# How old is the air in a gas cabinet?

The **age** of air is the time since it entered through the inlet. Its **residence time** $t$ is its age at the moment it leaves. This guide derives the mean age over a whole ventilated space from the mean and spread of the residence times at the exhaust:

$$
\langle a\rangle=\frac T2\left(1+\frac{s^2}{T^2}\right)\ \ge\ \frac T2 ,\qquad T=\frac VQ .
$$

Here $V$ is the free air volume, $Q$ the volume flow, and $s^2$ the variance of $t$. Angle brackets denote an average over the volume, and $\mathrm E[\cdot]$ an average over the air that leaves, weighted by flow.

**Premises throughout.** The flow is statistically steady and the air density is constant. There is one inlet and one outlet. Air crosses each of them once, so back-diffusion there is set to zero. All air inside came through the inlet and eventually leaves, and $s^2$ is finite.

At each **Predict** line, cover the text below it and commit to an answer before reading on.

## Problem 1. Count the air by age

Let $S(t)$ be the fraction of entering air whose residence time exceeds $t$. Find the distribution of ages inside the space, and show that the mean residence time is $V/Q$.

### Solution

Take the air whose age now lies between $a$ and $a+da$. It entered during an interval of length $da$, so its original volume was $Q\,da$.

**Predict.** How much of that air is still inside?

The fraction $S(a)$ is, which leaves a volume $Q\,S(a)\,da$. Dividing by $V$ gives the age density

$$
\varphi(a)=\frac{Q}{V}\,S(a).
$$

The density must integrate to 1, hence $\int_0^\infty S(a)\,da=V/Q$. To read this integral, write a single residence time as

$$
t=\int_0^t da ,
$$

and average over all air. An age $a$ contributes to the integral for the fraction $S(a)$ of the air that stays longer than $a$. Therefore

$$
\mathrm E[t]=\int_0^\infty S(a)\,da=\frac VQ=T .
$$

In steady flow, the air leaving has the same residence-time distribution as the air entering, so $T$ is also the mean at the exhaust. The age density becomes $\varphi(a)=S(a)/T$.

## Problem 2. From the exhaust to the whole volume

Express the mean age $\langle a\rangle$ through $T$ and $s^2$.

### Solution

By definition,

$$
\langle a\rangle=\int_0^\infty a\,\varphi(a)\,da=\frac1T\int_0^\infty a\,S(a)\,da .
$$

**Predict.** In Problem 1 the integral of $S$ gave the first moment of $t$. Which moment does the extra factor $a$ bring in?

It brings in the second. For a single residence time, $\int_0^t a\,da=t^2/2$. Averaging as before gives

$$
\int_0^\infty a\,S(a)\,da=\frac{\mathrm E[t^2]}2 .
$$

The variance is $s^2=\mathrm E[t^2]-T^2$, so

$$
\langle a\rangle=\frac{\mathrm E[t^2]}{2T}=\frac{T^2+s^2}{2T}=\frac T2\left(1+\frac{s^2}{T^2}\right).
$$

The factor $1/2$ comes from integrating over the ages each piece of air passes through during its stay. The square gives long stays extra weight: air that stays longer is also present in the volume for longer.

## Problem 3. The bound and two reference flows

Find the smallest possible $\langle a\rangle$ at fixed $T$ and the flow that attains it. Then find $\langle a\rangle$ for perfect mixing.

### Solution

Since $s^2\ge0$,

$$
\langle a\rangle\ge\frac T2 .
$$

Equality requires $s=0$, which means that all air takes the same time $T$ to pass through. This is **piston flow**. Its age density is $1/T$ between $0$ and $T$, and the mean of that flat density is indeed $T/2$.

**Predict.** In a perfectly mixed space, does the chance of leaving during the next second depend on age?

It does not. Every piece of air leaves with probability $Q\,dt/V=dt/T$ in a time $dt$. Thus

$$
S(t)=e^{-t/T},\qquad s^2=\int_0^\infty (t-T)^2\,\frac{e^{-t/T}}{T}\,dt=T^2 ,
$$

and the formula gives $\langle a\rangle=T$. Perfect mixing doubles the mean age of piston flow at the same volume and flow.

The lower bound has no counterpart at $T$: the formula lets $\langle a\rangle$ exceed $T$ as soon as $s>T$. Problem 5 constructs a flow that can do this.

## Problem 4. What mean age says about a leak

A trace gas is released evenly throughout the air volume at a total rate $L$, measured as a volume per time at cabinet conditions. It moves with the air, and its own contribution to $Q$ is set to zero. Compare its mean volume fraction inside with its flow-weighted fraction at the exhaust.

### Solution

A released portion stays for the *remaining* time of the air around it. The distribution of remaining times is therefore needed.

Of the air aged between $a$ and $a+da$, the volume that will remain longer than a further time $r$ is $Q\,S(a+r)\,da$. Summed over ages and divided by $V$, this gives the fraction

$$
\frac1T\int_0^\infty S(a+r)\,da=\frac1T\int_r^\infty S(u)\,du .
$$

**Predict.** Minus the derivative with respect to $r$ is the density of remaining times. Have you met it before?

It is $S(r)/T$, the age density of Problem 1. The mean remaining time therefore equals the mean age $\langle a\rangle$. In the steady state the space holds a trace-gas volume $L\langle a\rangle$, so its mean fraction is

$$
c_{\text{mean}}=\frac{L\langle a\rangle}{V}=\frac LQ\,\frac{\langle a\rangle}{T}.
$$

All released gas leaves through the exhaust, where $c_{\text{out}}=L/Q$. Hence

$$
\frac{c_{\text{mean}}}{c_{\text{out}}}=\frac{\langle a\rangle}{T}=\frac12\left(1+\frac{s^2}{T^2}\right).
$$

For this even release, the exhaust fraction depends on $L$ and $Q$ alone, while the fraction inside also depends on the flow pattern.

## Problem 5. A stirred zone, a pocket and a piston

Divide the volume into three zones:

- a perfectly mixed zone of volume $mV$, which receives the inlet air;
- a perfectly mixed pocket of volume $wV$, which exchanges a flow $\varepsilon Q$ in each direction with the first zone;
- a piston-flow zone of volume $pV$, which carries the flow $Q$ from the first zone to the outlet.

The fractions satisfy $m+w+p=1$. Write $b=m+w$. Find $s^2$ and $\langle a\rangle$.

### Solution

**Predict.** Which zone adds nothing to the variance?

The piston zone adds the same delay $pT$ to every residence time, so it adds nothing. The spread comes from the other two zones.

Let $x$ be the total time a piece of air spends in the stirred zone. It leaves for the piston zone at the rate $Q/(mV)=1/(mT)$, so $x$ is exponentially distributed with mean $mT$ and variance $m^2T^2$.

During the time $x$, the air makes a Poisson-distributed number of visits to the pocket, with mean $\varepsilon x/(mT)$. Each visit has an exponentially distributed length with mean $wT/\varepsilon$ and mean square $2w^2T^2/\varepsilon^2$. For given $x$, the total time in both zones therefore has

$$
\text{mean}=x+\frac{\varepsilon x}{mT}\,\frac{wT}{\varepsilon}=\frac bm\,x,\qquad
\text{variance}=\frac{\varepsilon x}{mT}\,\frac{2w^2T^2}{\varepsilon^2}=\frac{2w^2T}{m\varepsilon}\,x .
$$

The full variance is the variance of the conditional mean plus the mean of the conditional variance:

$$
s^2=\frac{b^2}{m^2}\,m^2T^2+\frac{2w^2T}{m\varepsilon}\,mT
=T^2\left(b^2+\frac{2w^2}{\varepsilon}\right).
$$

The result of Problem 2 now gives

$$
\langle a\rangle=\frac T2\left(1+b^2+\frac{2w^2}{\varepsilon}\right).
$$

**Check by visiting the zones.** Air grows older by one second per second, so a volume generates age at a rate equal to its size. For the stirred zone and pocket together, the balance is $bV=Q\theta_1$, where $\theta_1$ is the mean age in the stirred zone. For the pocket alone, it is $wV=\varepsilon Q(\theta_2-\theta_1)$. Hence

$$
\theta_1=bT,\qquad \theta_2=bT+\frac{wT}{\varepsilon}.
$$

The piston zone has mean age $\theta_1+pT/2$. Weighting by volume gives

$$
\langle a\rangle=m\theta_1+w\theta_2+p\left(\theta_1+\frac{pT}2\right)
=T\left(b+\frac{w^2}{\varepsilon}+\frac{p^2}{2}\right).
$$

With $p=1-b$, the sum $b+p^2/2$ equals $(1+b^2)/2$, and the two routes agree.

For $b<1$, the mean age exceeds the perfect-mixing value $T$ when

$$
\varepsilon<\frac{2w^2}{1-b^2}.
$$

## Problem 6. The gas cabinet

A gas cabinet has a low inlet louvre and a top exhaust. Its free air volume is 0.54 m³ and the exhaust flow is 0.06 m³/s. In the model, jets from the louvre stir the lower part of the cabinet, an assumed fraction $b=$ 0.4 of the volume. Above it, the air rises to the exhaust in piston flow.

Compare two states:

- **Open:** the whole lower part is perfectly mixed, so there is no pocket.
- **Screened:** cylinders shield a pocket in the lower part, with assumed volume fraction $w=$ 0.1 and assumed exchange ratio $\varepsilon=$ 0.02.

Find the mean ages. Then find the trace-gas fractions for an evenly distributed release of 6 cm³/s under the premises of Problem 4.

### Solution

The mean residence time is $T=V/Q=$ 9 s in both states, and the piston-flow bound is $T/2=$ 4.50 s.

**Predict.** Will an average residence time measured at the exhaust reveal the pocket?

It will not, because the average is $V/Q$ either way. The variance reveals it. In the open state, the lower part is a single mixed zone followed by a piston, so $s=bT$. In the screened state, $s$ follows from Problem 5.

| Quantity | Open | Screened |
|---|---:|---:|
| Mean residence time $T$ (s) | 9 | 9 |
| Standard deviation $s$ (s) | 3.60 | 9.69 |
| Cabinet-mean age $\langle a\rangle$ (s) | 5.22 | 9.72 |
| Exhaust fraction $L/Q$ (parts per million) | 100 | 100 |
| Cabinet-mean fraction (parts per million) | 58 | 108 |

The open cabinet lies between piston flow and perfect mixing. The screened cabinet has a mean age above $T$, because its $\varepsilon$ is below the threshold $2w^2/(1-b^2)=$ 0.0238. Its mean trace-gas fraction is therefore higher than the fraction at the exhaust.

The cabinet-mean age $\langle a\rangle$ is plotted against the exchange ratio $\varepsilon$, with $b=$ 0.4, $w=$ 0.1 and $T=$ 9 s held fixed. It falls as the exchange strengthens, crosses $T$ at the threshold $\varepsilon=$ 0.0238, and then approaches the value for the open cabinet.

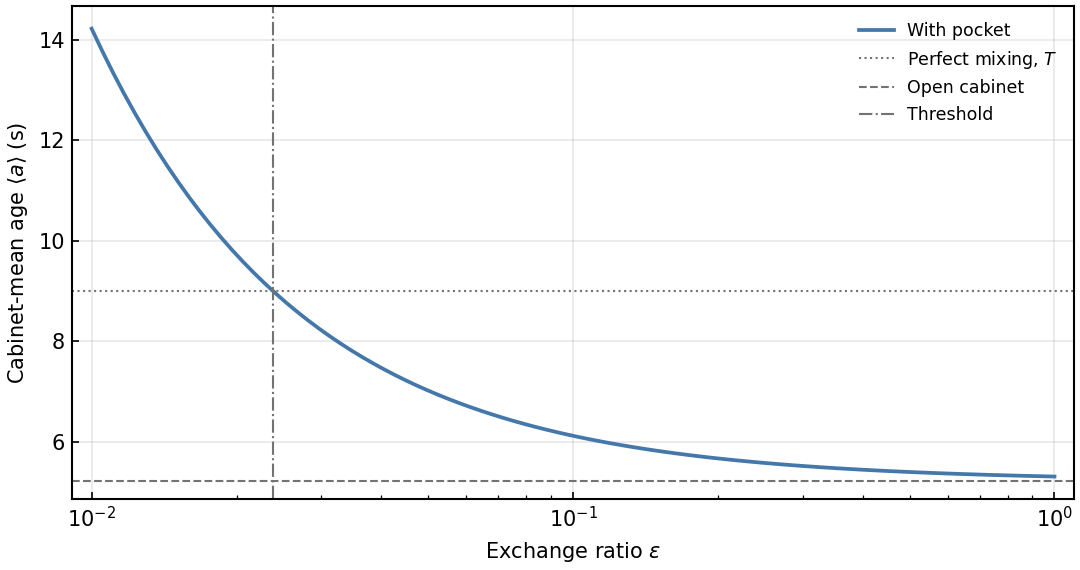

**Predict.** Where in the screened cabinet is the air oldest on average, at the exhaust or in the pocket?

At the exhaust the mean age is $T$. In the pocket it is $\theta_2=$ 48.6 s. The trace-gas balances of the zones are the age balances of Problem 5 with the source $1$ per unit volume replaced by $L/V$. The pocket fraction is thus $L\theta_2/V$, or 540 parts per million, compared with 100 at the exhaust.

**One last prediction.** Suppose the pocket stays and the flow is raised until the mean age falls to that of the open cabinet. What flow is needed if $b$, $w$ and $\varepsilon$ keep their values?

At fixed fractions, $s/T$ is fixed and $\langle a\rangle$ is proportional to $1/Q$. The flow must rise by the ratio of the two mean ages, 1.86, to 0.112 m³/s. In this model, removing the screen achieves the same mean age at the original flow.